Dear colleague,

Here is the power-gating question for your hot accelerator tile, as a problem with its solution.

PROBLEM

A model tile runs at 380 K from a supply of V = 0.7 V. A switch joins the supply to the tile's virtual rail. The rail has an assumed capacitance C = 2 nF to ground. Its leakage is linearised as a conductance G, with an assumed value of 10 mA/V at 300 K and 10 times that at 380 K. Each sleep event costs an assumed control energy Es = 100 pJ, which covers turning the switch off and on again.

Take the off switch as ideal, the recharge at wake-up as complete and instantaneous, and C, V and Es as equal at both temperatures. No logic switches while the tile is idle. Count all energy as drawn from the supply.

(a) How long must the hot tile sleep to break even?
(b) Should it sleep through an idle interval of 40 ns? Would the answer change at 300 K?

SOLUTION

Without gating, the rail stays at V, and an idle time t costs

E_on = G V² t.

With gating, the leakage discharges the rail: C dv/dt = −G v, with v(0) = V. Hence

v(t) = V e^(−x), where x = G t/C.

At wake-up the supply delivers the charge C(V − v) at voltage V. The sleep event therefore costs

E_sleep = C V² (1 − e^(−x)) + Es.

The net saving is

S = E_on − E_sleep = C V² (x − 1 + e^(−x)) − Es.

Setting S = 0 gives the break-even condition

x − 1 + e^(−x) = ε, where ε = Es/(C V²).

The left side is zero at x = 0, has the positive slope 1 − e^(−x) for x > 0, and grows without bound. So there is one positive root for every ε > 0. With W₀ the principal branch of the Lambert function, defined by W e^W = z, it is

x_b = 1 + ε + W₀(−e^(−1−ε)), and t_b = x_b C/G.

(a) The numbers for the hot tile are:

G = 10 × 10 mA/V = 100 mA/V
C/G = 20 ns
C V² = 980 pJ
ε = 100 pJ / 980 pJ = 0.102
x_b = 0.488
t_b = 0.488 × 20 ns = 9.77 ns

For small ε, the expansion x − 1 + e^(−x) ≈ x²/2 gives

t_b ≈ (C/G) √(2Es/(C V²)) = 9.04 ns,

which is 7.5 % below the full root. The estimate errs on the short side for every ε > 0, because 1 − e^(−s) < s for s > 0, and integrating from 0 to x gives x − 1 + e^(−x) < x²/2.

(b) For t = 40 ns the hot tile has x = 2, and

S = 1010 pJ.

The saving is positive, so let it sleep.

At 300 K, ε and x_b are unchanged, while C/G is 10 times longer. Break-even moves to 97.7 ns. The same idle interval now gives x = 0.200 and

S = −81.6 pJ.

The negative sign means a loss, so the cool tile should stay on. In this model the sleep controller's idle threshold should scale as 1/G.

The break-even condition S = 0 means E_sleep/E_on = 1, and the figure shows this ratio against idle time at both temperatures, with C = 2 nF, V = 0.7 V and Es = 100 pJ held fixed. Sleeping pays where a curve lies below the break-even line: at 40 ns the hot tile is below it and the cool tile above. The two curves have the same shape, with the cool one shifted to idle times 10 times longer.

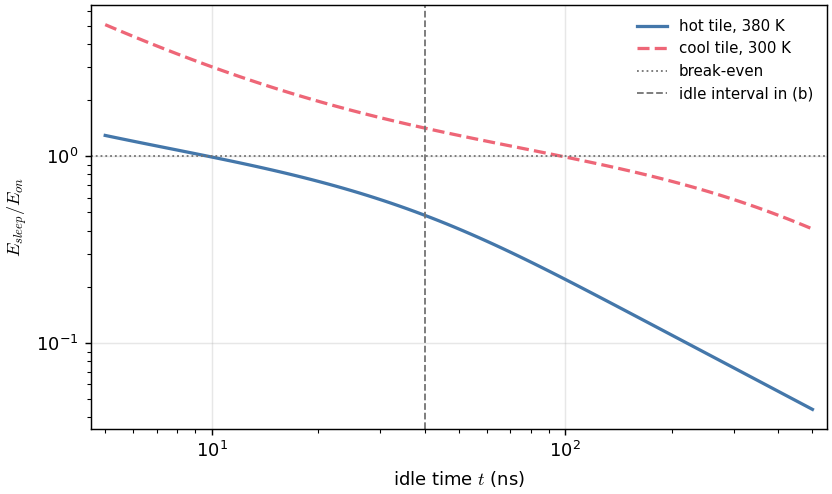

